\section*{Response of a multideterminant overlap}

\textbf{Question.} An auxiliary-field quantum Monte Carlo model of a cobalt silicide cluster has the following assumed parameters. There are $N=40$ electrons in $M=200$ orthonormal spin orbitals. The trial state $|T\rangle=\sum_n c_n|D_n\rangle$ contains the reference $D_0$, with $c_0=1$, and $L=100000$ excitations, a fraction 0.6 of rank $k=2$ and the rest of rank 4. The Hamiltonian is one-body and diagonal, with energy zero for reference orbitals and $\Delta=2$ eV for virtual ones. A walker $|\phi\rangle$ has the $M\times N$ orbital matrix $\Phi$, overlaps $O_n=\langle D_n|\phi\rangle\neq0$, and weights $w_k=\sum_{k_n=k}c_n^*O_n/O_0$ equal to $w_0=1$, $w_2=0.3$, $w_4=0.05$.

Predict, then calculate, the cost of $\langle T|\phi\rangle$ after doubling (a) $L$, (b) every rank, (c) both $N$ and $M$. Do likewise for overlap and local energy after (d) multiplying the virtual rows of $\Phi$ by $\lambda=1.2$, (e) reversing the signs of the rank-2 coefficients. Make each change separately.

\textbf{Solution.} Let the orbital matrix $D_n$ arise from $D_0$ by replacing orbitals $i_p$ with $a_p$ in place, which fixes its sign. With $\Theta=\Phi(D_0^\dagger\Phi)^{-1}$, the matrix $D_n^\dagger\Theta$ is the identity with rows $i_p$ replaced by rows $a_p$ of $\Theta$. Expansion along the unit rows gives
\begin{equation}
\frac{O_n}{O_0}=\det(D_n^\dagger\Theta)=\det\left[\Theta_{a_pi_q}\right]_{p,q=1}^{k}.
\end{equation}
Hence $\langle T|\phi\rangle=O_0\sum_kw_k$. Since $E_n=\langle D_n|H|\phi\rangle/O_n=k_n\Delta$, the local energy is
\begin{equation}
E_L=\frac{\langle T|H|\phi\rangle}{\langle T|\phi\rangle}
=\frac{\sum_nc_n^*O_nE_n}{\sum_nc_n^*O_n}
=\Delta\frac{\sum_kkw_k}{\sum_kw_k},
\end{equation}
initially 1.19 eV.

Count multiplications and divisions as cost. Gaussian elimination, followed by multiplying the pivots and one prefactor, takes
\begin{equation}
d(k)=\sum_{j=1}^{k-1}j(j+1)+k=\frac{k^3+2k}{3}.
\end{equation}
The reference takes $d(N)$, and each virtual row of $\Theta$ takes $N^2$ in two triangular solves. The total is
\begin{equation}
W=W_s+\sum_{n=1}^{L}d(k_n),\qquad W_s=d(N)+(M-N)N^2.
\end{equation}
Initially $W=1.48 \times 10^{6}$, of which the sum holds the share $f=0.812$.

\textbf{(a)} At fixed rank fractions the sum doubles while $W_s$ stays, so the cost rises less than twofold. The factor is $1+f=1.81$.

\textbf{(b)} The sum grows by a factor between $d(4)/d(2)=6$ and $d(8)/d(4)=7.33$, so $W$ should rise by a factor between 5.06 and 6.14. Calculation gives 5.93.

\textbf{(c)} The blocks keep their size, while $W_s$ becomes $8W_s-4N$. The cost should therefore rise by about $1+7(1-f)=2.3$. Calculation gives 2.31.

\textbf{(d)} $O_0$ is unchanged and each block entry gains a factor $\lambda$, so $w_k\to\lambda^kw_k$. The weights are positive: the overlap rises and higher ranks gain relative weight, raising $E_L$. Differentiation gives
\begin{equation}
\frac{dE_L}{d\ln\lambda}=\Delta\left(\langle k^2\rangle-\langle k\rangle^2\right)>0,
\end{equation}
with averages over the normalized weights. The initial variance, 1.13, predicts a rise of 0.412 eV to first order in $\ln\lambda$. The rescaled weights give a rise of 0.480 eV and an overlap factor of 1.14.

\textbf{(e)} Now $w_2\to-w_2$. The overlap shrinks but keeps its sign, because $w_2<1+w_4$. The numerator $4w_4-2w_2$ is negative, so $E_L$ changes sign. The overlap factor is 0.556, and
\begin{equation}
E_L=\Delta\frac{4w_4-2w_2}{1-w_2+w_4}=-1.07\ \mathrm{eV}.
\end{equation}
This lies below the model's ground-state energy, zero, so a single walker's local energy is no variational upper bound.

The scale factor $\lambda$ of the virtual rows is varied in the plot of $E_L$, with $\Delta=2$ eV and the unscaled weights $w_2=0.3$ and $w_4=0.05$ held fixed. With the original coefficients, $E_L$ rises monotonically from zero toward $4\Delta$, and the first-order estimate in $\ln\lambda$ follows it only near $\lambda=1$. With the rank-2 signs reversed as well, $E_L$ lies below the ground-state energy for $\lambda<\sqrt{w_2/(2w_4)}=1.73$ and overshoots $4\Delta$ at large $\lambda$.

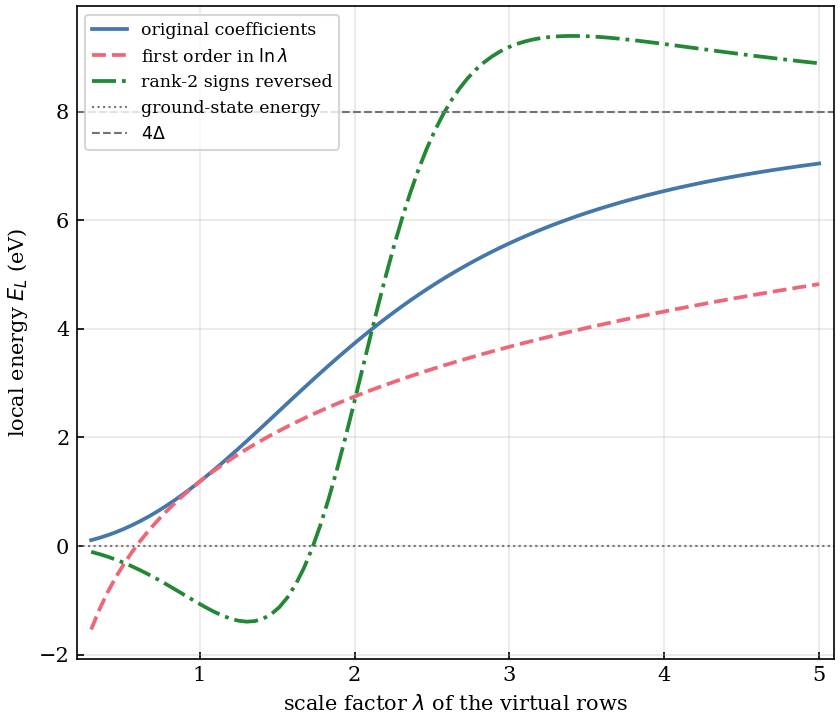

